# Lithium in PEO-LiTFSI: the space-charge layer and the speed of a ramified deposit

## Problem

A closed cell has two plane lithium electrodes a distance $L=$ 1 mm apart. Between them lies a model PEO-LiTFSI electrolyte, taken as a fully dissociated, ideal 1:1 salt in a polymer at rest. The mean number density of each ion is $n_0=$ 6 × 10²⁰ cm⁻³ and the temperature is $T=$ 353 K.

The model has these assumed parameters:

- relative permittivity $\varepsilon_r=$ 10
- cation mobility $\mu_+=$ 2 × 10⁻⁷ cm²/(V s)
- anion mobility $\mu_-=$ 6 × 10⁻⁷ cm²/(V s)

Lithium ions react at the electrodes; anions do not.

**(a)** The electrodes are at rest and the cell is in a steady state. The potential drop across the anion-free layer at the cathode is $V=$ 0.5 V. Find the limiting current density and the thickness of the layer.

**(b)** The cell is now driven at a constant current density $i=$ 1 A/m², and a ramified deposit grows from the cathode. Its front is plane on average and advances steadily, with electrolyte of density $n_0$ still present far ahead of it. Find the speed of the front and the time that it needs to advance by $d=$ 0.1 mm.

## Solution, as comments on each step

**1. Signs.** Let $y$ run from the cathode at $y=0$ to the anode at $y=L$. The field points towards the cathode, and $E=d\varphi/dy$ denotes its magnitude. The current density $i$ is counted positive towards the cathode, and $e$ is the elementary charge. Mobilities are positive speeds per field, so the Einstein relation reads $D_\pm=\mu_\pm kT/e$. The cation flux towards the cathode and the anion flux towards the anode are

$$J_+=\mu_+n_+E+\frac{\mu_+kT}{e}\frac{dn_+}{dy},\qquad J_-=\mu_-n_-E-\frac{\mu_-kT}{e}\frac{dn_-}{dy}.$$

Both fluxes carry current in the same direction, so $i=e(J_++J_-)$ when the fields are steady.

**2. Where the first factor 2 comes from.** In the steady state the anions are blocked at both electrodes, so $J_-=0$. In the neutral region $n_+=n_-=n$, and therefore

$$nE=\frac{kT}{e}\frac{dn}{dy}.$$

The drift of the cations thus equals their diffusion, and the current is twice the diffusion current:

$$i=2\mu_+kT\,\frac{dn}{dy}.$$

The profile is a straight line.

**3. Where the second factor 2 comes from.** At the limiting current $n$ vanishes at the cathode. The closed cell conserves its anions, so the triangle under the profile has area $n_0L$. Its slope is $2n_0/L$, and

$$i_{\lim}=\frac{4n_0kT\mu_+}{L}.$$

The units are m⁻³ · J · m² V⁻¹ s⁻¹ / m = J V⁻¹ s⁻¹ m⁻² = A/m². With $n_0kT=$ 2.92 × 10⁶ J/m³ and $\mu_+=$ 2.00 × 10⁻¹¹ m²/(V s), the limiting current density is $i_{\lim}=$ 0.234 A/m².

**4. The anion-free layer.** Let the layer occupy $0<y<x$, and let $s=x-y$ be the depth measured from its outer edge towards the cathode. Three premises define it: there are no anions, the cations move by drift, and $E=0$ at $s=0$. With $\varepsilon=\varepsilon_r\varepsilon_0$, Poisson's equation and the current are

$$\varepsilon\frac{dE}{ds}=en_+,\qquad i=en_+\mu_+E.$$

Eliminating $n_+$ gives $\varepsilon\mu_+E\,dE/ds=i$, hence

$$E(s)=\sqrt{\frac{2is}{\varepsilon\mu_+}},\qquad V=\int_0^xE\,ds=\frac23\sqrt{\frac{2i}{\varepsilon\mu_+}}\;x^{3/2}.$$

Squaring the second result and solving for the current yields

$$i=\frac98\,\frac{\varepsilon\mu_+V^2}{x^3}.$$

Here $V$ is the drop across the layer, not the voltage of the whole cell.

**5. Matching the two regions.** The same current crosses both regions. Setting the layer current equal to $i_{\lim}$ cancels $\mu_+$:

$$x_0=\left[\frac{9}{32}\,\frac{\varepsilon LV^2}{kTn_0}\right]^{1/3}.$$

Since F V² = J, the bracket has the unit (F/m) · m · V² / (J/m³) = m³. With $\varepsilon=$ 8.85 × 10⁻¹¹ F/m the bracket is 2.13 × 10⁻²¹ m³, and

$x_0=$ 129 nm.

The assumed cation mobility has no influence on this thickness. Doubling $V$ multiplies it by $2^{2/3}$.

**6. The layer shortens the neutral region.** Step 5 used the limiting current for a neutral region of full length $L$. With a layer of thickness $x$, all the anions sit in the length $L-x$. The triangle of area $n_0L$ then has the slope $2n_0L/(L-x)^2$, so

$$i=\frac{i_{\lim}}{(1-x/L)^2},\qquad x^3=x_0^3\left(1-\frac{x}{L}\right)^2.$$

To first order in $x_0/L$ the thickness falls by the fraction $\frac23x_0/L$. The numerical root of the cubic gives a fractional decrease of 8.6 × 10⁻⁵, so $x_0$ stands at the three figures quoted.

**7. How far drift alone carries the layer.** The solution in step 4 has $n_+\propto s^{-1/2}$. Its neglected diffusion current, divided by its drift current, is

$$\frac{kT}{e}\,\frac{|dn_+/ds|}{n_+E}=\frac{kT}{2esE}=\frac13\,\frac{kT}{e\,V(s)},\qquad V(s)=\frac23sE(s)=V\left(\frac{s}{x}\right)^{3/2}.$$

At the cathode the ratio is 0.020. It rises to 1/3 where $V(s)=kT/e$, at a depth of 20 nm from the outer edge. Closer to that edge it grows without bound, so the infinite cation density at $s=0$ belongs to the drift approximation. The condition for the layer law is therefore $eV\gg kT$.

**8. The charge in the layer is dilute.** At the cathode $V=\frac23x_0E$, so $E=$ 5.83 × 10⁶ V/m. Since $dE/ds=E/(2s)$, the cation density there is

$$n_+=\frac{\varepsilon E}{2ex_0}=\frac{3\varepsilon V}{4ex_0^2},$$

which is 1.25 × 10¹⁶ cm⁻³, or 2.1 × 10⁻⁵ of $n_0$. A large field thus accompanies a small ion density.

**9. Why part (b) is a different regime.** The driven current density is 4.27 times $i_{\lim}$. By step 6, electrodes at rest could carry it steadily with a layer of thickness

$$x=L\left(1-\sqrt{i_{\lim}/i}\right),$$

which is 0.516 mm. By step 4 the drop across such a layer would be 2.6 × 10⁵ V. At the drop of part (a) the model therefore has no steady state with resting electrodes at this current. The moving front of part (b) has a steady profile in its own frame instead.

**10. Why the front moves at the anion speed.** Let the front advance towards the anode at speed $v$, and let $z$ be the distance ahead of the outer edge of its anion-free layer. Seen from the front, the anion flux towards the anode is

$$\mu_-nE-\frac{\mu_-kT}{e}\frac{dn}{dz}-nv.$$

In a steady profile this flux has the same value at every $z$. It is zero in the anion-free layer, so it is zero everywhere. Far ahead $n=n_0$, $dn/dz=0$ and $E=E_0$, which leaves

$$n_0(\mu_-E_0-v)=0,\qquad v=\mu_-E_0.$$

The field $E_0$ is that of the uniform electrolyte, not the much larger field in the layer.

**11. From current to speed.** Far ahead there is no diffusion, and both ions carry current:

$$i=\kappa E_0,\qquad \kappa=en_0(\mu_++\mu_-).$$

Hence

$$v=\frac{\mu_-}{\mu_++\mu_-}\,\frac{i}{en_0}.$$

The numbers are $\kappa=$ 0.00769 S/m and $E_0=$ 130 V/m. Multiplying the field by $\mu_-=$ 6.00 × 10⁻¹¹ m²/(V s) gives a speed in m/s:

$v=$ 7.80 × 10⁻⁹ m/s = 7.80 nm/s.

The advance by 0.1 mm takes $d/v=$ 1.28 × 10⁴ s. Multiplying both mobilities by a common factor leaves $v$ unchanged at fixed $i$.

**12. What "far ahead" means.** Insert the zero relative anion flux of step 10 into the total current of the neutral region. The result is

$$2\mu_+kT\frac{dn}{dz}=i\left(1-\frac{n}{n_0}\right),\qquad n=n_0\left(1-e^{-z/\ell}\right),$$

with

$$\ell=\frac{2\mu_+kTn_0}{i}=\frac{L}{2}\,\frac{i_{\lim}}{i}.$$

Here $\ell=$ 0.117 mm, less than a fifth of the electrode spacing. The speed formula requires an electrolyte of density $n_0$ several lengths $\ell$ ahead of the front.

Ahead of the moving front the ion density levels off at $n_0$ within several lengths $\ell$, whereas between resting electrodes it rises in a straight line to $2n_0$ at the anode. The curves show $n/n_0$ in the neutral region against the distance from the outer edge of the anion-free layer, for the front at $i=$ 1 A/m² and for resting electrodes at $i_{\lim}=$ 0.234 A/m², with the layer thickness neglected beside $L$. Both have $n_0=$ 6 × 10²⁰ cm⁻³, $T=$ 353 K and $\mu_+=$ 2 × 10⁻⁷ cm²/(V s), and the resting electrodes are $L=$ 1 mm apart.

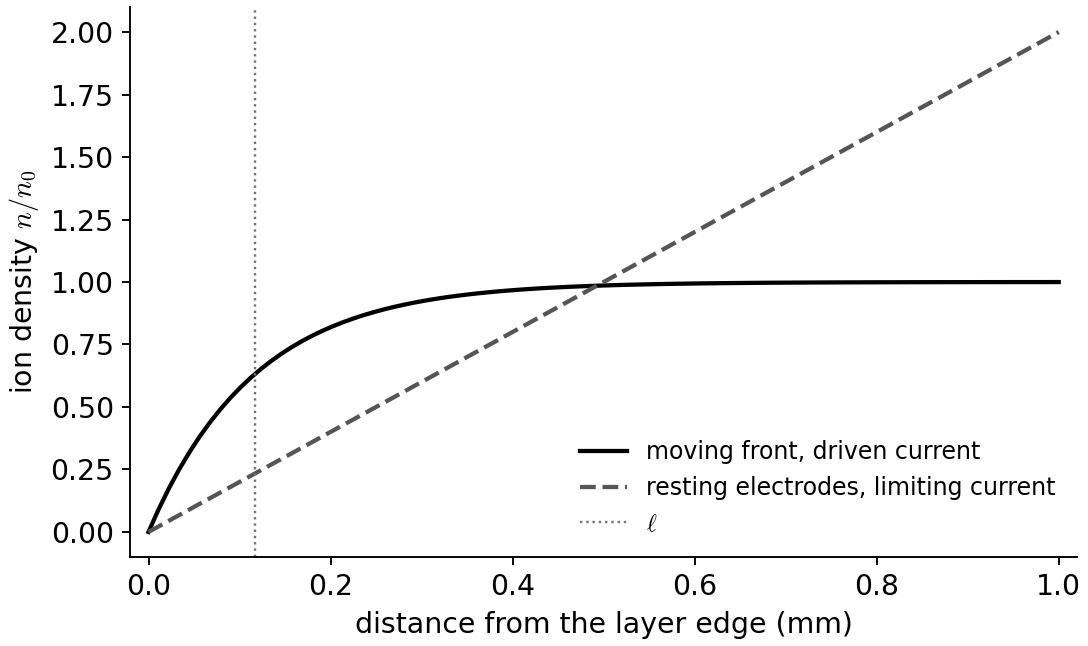

**13. The layer that travels with the front.** In the frame of the front the cations approach at speed $\mu_+E+v$, so step 4 becomes

$$\varepsilon(\mu_+E+v)\frac{dE}{ds}=i,\qquad E=-\frac{v}{\mu_+}+\sqrt{\frac{v^2}{\mu_+^2}+\frac{2is}{\varepsilon\mu_+}}.$$

This field lies below that of step 4 by less than $v/\mu_+$. Over a layer of thickness $x$ the drop therefore changes by less than $vx/\mu_+$. If the drop is again 0.5 V, the law of step 4 gives $x=$ 79.3 nm at the driven current, and the bound is 3.1 × 10⁻⁵ V. The motion of the front can be left out of the layer law here.

**14. Front speed is not film thickness per time.** In time $dt$ the charge $i\,dt$ per area deposits $i\,dt/e$ lithium atoms, while the front sweeps the length $v\,dt$. If all deposition occurs at the front, the mean density of deposited lithium in the swept region, gaps included, is

$$\frac{i}{ev}=n_0\left(1+\frac{\mu_+}{\mu_-}\right),$$

or 8.00 × 10²⁰ cm⁻³. It exceeds $n_0$ because cations also migrate into the swept region from ahead. The current cancels: a larger current moves the front faster but leaves this mean density unchanged.

**Answers for the model cell.** (a) $i_{\lim}=$ 0.234 A/m² and $x_0=$ 129 nm. (b) $v=$ 7.80 nm/s and $d/v=$ 1.28 × 10⁴ s.